The sharp fluorine front in a gasket when the reaction takes time

1. On the result and its symbols

An elastomer fills the half-space x > 0. Its surface stays at x = 0, so the times considered precede erosion, and the material neither swells nor changes temperature. C(x,t) is the concentration of dissolved F₂. The immobile reactive sites have a remaining capacity n(x,t), counted as the amount of F₂ per volume that they can still consume. Initially C = 0 and n = N. From t = 0 on, the surface is held at C = Cs. The diffusivity D has the same constant value in reacted and unreacted material. With ε = Cs/N, instant reaction puts a sharp front at

s(t) = 2λ√(Dt), where √π λ exp(λ²) erf λ = ε.  (1)

The assumption examined here is that the reaction is instant. We keep all other premises and replace this one by a rate law of first order in each partner, with a rate constant k:

∂C/∂t = D ∂²C/∂x² − kCn,  ∂n/∂t = −kCn.  (2)

2. On where "instant" enters

As k → ∞, a finite consumption of fluorine in (2) requires Cn = 0. The solid therefore splits into a layer x < s with n = 0 and a remainder with C = 0. This is used twice. It supplies the boundary condition C = 0 at x = s, with which the diffusion equation in the layer is solved by

C = Cs [1 − erf(x/(2√(Dt)))/erf λ].

It also says that the arriving fluorine is spent at once on the sites at the front, so that N ds/dt = −D ∂C/∂x there. Inserting the profile gives

Nλ√(D/t) = Cs √(D/(πt)) exp(−λ²)/erf λ,

which is the condition on λ in (1). The left side of that condition has the series 2λ² + (4/3)λ⁴ + …, so for ε ≪ 1

s = √(2DCs t/N) (1 − ε/6 + …).  (3)

The leading factor in (3) thus rests on two separate premises, instant reaction and small ε.

3. On what a finite k brings with it

A finite rate constant introduces two times and a length:

t₁ = 1/(kCs),  t₂ = 1/(kN),  ℓ = √(Dt₂).

By (2), t₁ is the mean life of a site at the surface, and t₂ is the mean life of a dissolved molecule in fresh material. The length ℓ is the diffusion length belonging to t₂. The two times are related by t₂ = εt₁.

Since n now varies smoothly, the depth of attack needs a definition. We take the thickness that the consumed sites would occupy if they were packed against the surface:

S(t) = ∫ (1 − n/N) dx, from x = 0 to ∞.

For a sharp front S equals s.

4. On reducing two equations to one

Define the exposure u(x,t) = k ∫ C dt′, integrated from 0 to t. The second equation of (2) then gives n = N exp(−u), and by definition C = (1/k) ∂u/∂t. Subtracting the second equation of (2) from the first and integrating over time gives the fluorine balance

C + N − n = (D/k) ∂²u/∂x².

After division by N this reads

t₂ ∂u/∂t = ℓ² ∂²u/∂x² − [1 − exp(−u)],  u(0,t) = t/t₁.  (4)

Let w(x,t) be the same time integral, with the same factor k, formed from the sharp-front profile of comment 2. It obeys the same balance with n = 0 behind the front:

t₂ ∂w/∂t = ℓ² ∂²w/∂x² − 1,  w(0,t) = t/t₁.  (5)

At x = s both w and ∂w/∂x vanish, because fluorine has just arrived there, and ahead of the front w = 0. Since ∂w/∂t = kC also vanishes at the front, w ≈ (s − x)²/(2ℓ²) just behind it.

Comparing (4) with (5) locates the assumption in a single term. Instant reaction replaces the consumed fraction 1 − exp(−u) by a step that reaches 1 at any positive exposure.

5. On the inside of the front

Consider late times, at which the reaction is confined to a zone with the length scale ℓ ≪ s. The zone moves at the speed v = ds/dt = λ√(D/t), so within it ∂u/∂t ≈ −v ∂u/∂x. The ratio of the left side of (4) to its diffusion term is then of order

P = vℓ/D = λ√(t₂/t),

which tends to zero as t grows, for any fixed ε. To lowest order in P the left side drops out. Multiply the remaining equation by ∂u/∂x and integrate from deep in the solid, where u and its slope vanish. The result is

−ℓ ∂u/∂x = p(u), where p(u) = √(2[u − 1 + exp(−u)]).  (6)

Ahead of the zone u is small and p ≈ u, so the exposure falls off as exp(−x/ℓ). The distance between two exposures is ℓ ∫ du/p(u). The consumed fraction is 1/10 at u = ln(10/9) and 9/10 at u = ln 10, and the integral between these limits gives a zone width W = 3.45 ℓ, independent of time.

On the rear side of the zone u ≫ 1. Dropping exp(−u) in (6) and integrating gives

u = 1 + (x₀ − x)²/(2ℓ²),  (7)

with a constant of integration x₀. This is the parabola of the sharp front, raised by 1. The offset has a direct meaning. The fraction of sites that react between the exposures u and u + du is exp(−u) du, so the mean exposure at which a site reacts is 1. The sharp-front model sets this mean to zero.

6. On carrying the offset to the surface

In the layer behind the zone, where exp(−u) is dropped, the function u − 1 obeys the differential equation in (5). By (7), its continuation vanishes together with its slope at x₀. At the surface it has the value t/t₁ − 1 = (t − t₁)/t₁. These are the conditions of the sharp-front problem with the clock set back by t₁. Hence, in that layer,

u(x,t) = 1 + w(x, t − t₁),  x₀ = s(t − t₁).  (8)

It remains to show that the early stage, before a zone has formed, leaves no term of the same order. A small difference δ between two solutions in the layer obeys the plain diffusion equation and vanishes at the surface. To first order it also vanishes at the front, because w has zero slope there. For such a function Wirtinger's inequality gives ∫ (∂δ/∂x)² dx ≥ (π/s)² ∫ δ² dx, and therefore

d/dt ∫ δ² dx ≤ −[π²/(2λ²t)] ∫ δ² dx.

So δ dies away as a power of t, while the offset 1 persists.

7. On the first correction

The position x₀ is not yet the depth S, because some of the fluorine in the zone is dissolved and has still to react. Integrating the fluorine balance of comment 4 over x gives the total uptake per area:

∫ C dx + NS = −(D/k) ∂u/∂x at x = 0.

By (8), this equals the uptake of the sharp-front solution at the time t − t₁.

The dissolved part is ∫ C dx = (1/k) d/dt ∫ u dx. The difference u(x,t) − w(x, t − t₁) equals 1 from the surface up to the zone, and it falls to zero across the zone with a profile of fixed shape. Its integral is therefore x₀ plus a constant. It follows that the dissolved amount exceeds the sharp-front amount by v/k, to leading order. As the totals are equal, the consumed amount is smaller by v/k, so that

S = s(t − t₁) − vt₂.

To first order, subtracting vt₂ sets the clock back by a further t₂. The result is

S ≈ 2λ√(D(t − t₀)) ≈ s(t) [1 − t₀/(2t)],
t₀ = t₁ + t₂ = (1/k)(1/Cs + 1/N).  (9)

Its premises are the rate law (2) and late times, with t ≫ t₀, ℓ ≪ s and P ≪ 1. No restriction on ε was used.

The finite rate leaves λ unchanged and delays the front. The relative shortfall t₀/(2t) does not depend on D. A plot of S² against t approaches a straight line of slope 4λ²D that meets the time axis at t₀, and this intercept determines k when Cs and N are known.

8. On a second route, which reaches earlier times

For ε ≪ 1 we can expand in ε instead of in 1/t. With X = x/ℓ and τ = t/t₁, equation (4) becomes

ε ∂u/∂τ = ∂²u/∂X² − [1 − exp(−u)],  u(0,τ) = τ.

At order zero in ε, relation (6) holds at every depth, so X = ∫ du′/p(u′), taken from u to τ. Differentiating at fixed X gives ∂u/∂τ = p(u)/p(τ), which we insert on the left side to reach the next order. From here on, p without an argument means p(τ), and J = ∫ p(u) du from 0 to τ.

Let q be the value of −∂u/∂X at the surface. Multiplying the equation by ∂u/∂X and integrating over all X gives q² = p² + 2εJ/p. Integrating the equation as it stands gives S/ℓ = q − ετ/p. To first order in ε, therefore,

S/ℓ = p + ε (J/p² − τ/p).  (10)

For small τ, p tends to τ and the bracket tends to −1/2. The expansion thus requires τ ≫ ε, that is t ≫ t₂. In the interval t₂ ≪ t ≪ t₁ the depth is S ≈ ℓt/t₁ and grows linearly with time.

For large τ, dropping exp(−τ) gives p² = 2(τ − 1) and J = p³/3 + c, where c = ∫ p(u) exp(−u) du from 0 to ∞, which is 0.775. Then

S/ℓ = p − ε (p/6 + 1/p − c/p²).  (11)

For comparison, the square-root form of (9), with λ expanded as in (3), reads S/ℓ = (1 − ε/6) √(2(τ − 1 − ε)). To first order in ε this is p − εp/6 − ε/p. The two routes agree on both delays: t₁ is contained in p, and t₂ produces the term −ε/p. The remaining term of (11) falls as 1/t, faster than the correction to the depth in (9), which falls as 1/√t.

9. On the size in a silicone gasket

We represent the gasket by a model elastomer with the assumed parameters D = 10⁻¹⁰ m²/s, Cs = 1 mol/m³, N = 20000 mol/m³ and k = 0.01 m³/(mol s). All figures below belong to this model. It has

ε = 5.00 × 10⁻⁵,  λ = 0.00500,  t₁ = 100 s,  t₂ = 0.00500 s,  ℓ = 0.707 µm.

Because t₂/t₁ = ε, the delay is set by the life of a site at the surface. The table compares the sharp front (1) with the depth (10), and the first correction in (9) with the shortfall 1 − S/s that follows from (10).

t (s) | s (µm) | S (µm) | t₀/(2t) (%) | 1 − S/s (%)
100 | 1.00 | 0.607 | 50.0 | 39.3
300 | 1.73 | 1.43 | 16.7 | 17.3
1000 | 3.16 | 3.00 | 5.00 | 5.13
3600 | 6.00 | 5.92 | 1.39 | 1.40

The first row has t = t₁ and lies outside the premise t ≫ t₀. In the other three, the first correction reproduces the shortfall to within a twentieth of its value. In the last row the expansion parameters are ℓ/s = 0.118 and P = 5.89 × 10⁻⁶. The first correction falls below 1 % after 5000 s.

The other correction to the simple square-root law, the term ε/6 in (3), is 8.33 × 10⁻⁶. The two are equal at t = 3t₀/ε = 6.00 × 10⁶ s. At every time in the table, the finite rate therefore changes the depth by more than the step from the simple square-root law to the full condition (1) does.

How soon does the finite rate amount to a mere delay of the sharp front? The plot shows the squared depth against time for the model gasket, with Cs = 1 mol/m³, k = 0.01 m³/(mol s) and D and N as above. The curve S² from (10) starts out flat, but within a few times t₀ it joins the straight line given by (9), which runs parallel to s² and passes through zero at t₀ = 100 s.

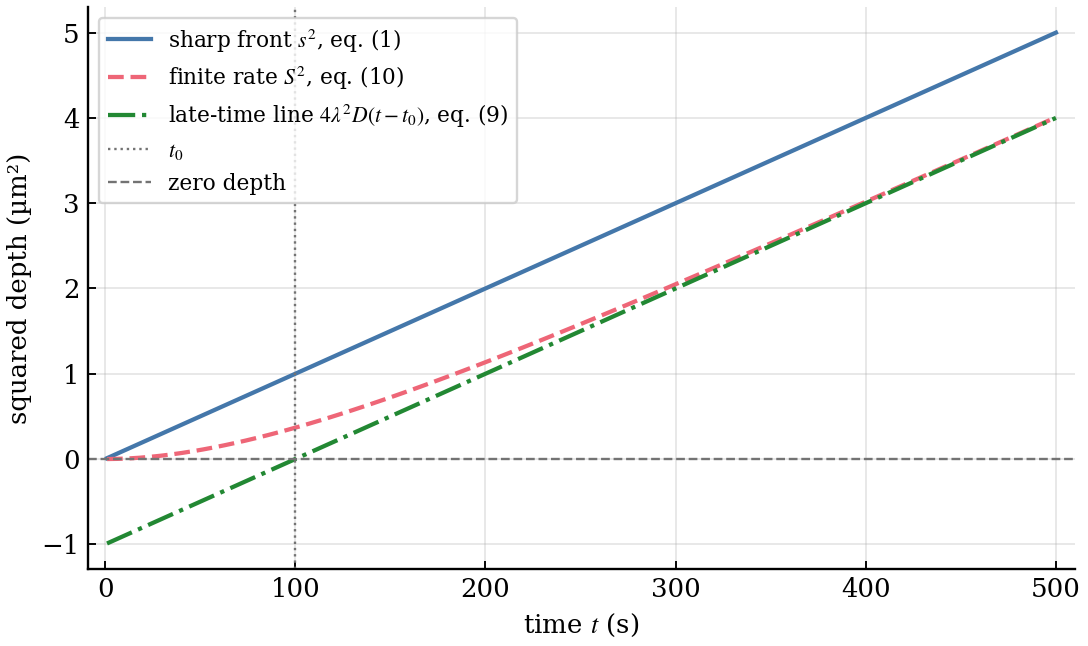

10. On what the small shortfall means for the gasket

For small ε we have s² ≈ 2ℓ²τ, so the relative correction t₀/(2t) is about (ℓ/s)². The mean depth is shifted in second order in ℓ/s, whereas the relative width W/s of the zone is of first order. At 3600 s, S falls short of s by 83.9 nm, but the zone is 2.44 µm wide. The integral for X in comment 8 places the point where one site in ten has reacted at a depth of 7.20 µm, beyond the sharp front at 6.00 µm. Thus (1) overestimates the consumed amount, yet underestimates the depth reached by partial attack at this level.

Finally, t₁ is inversely proportional to Cs, so diluting the fluorine enlarges the correction. If Cs is lowered by a factor of 10, the sharp front at 3600 s lies at 1.90 µm. The first correction is then 13.9 %, and (10) gives a shortfall of 14.6 %.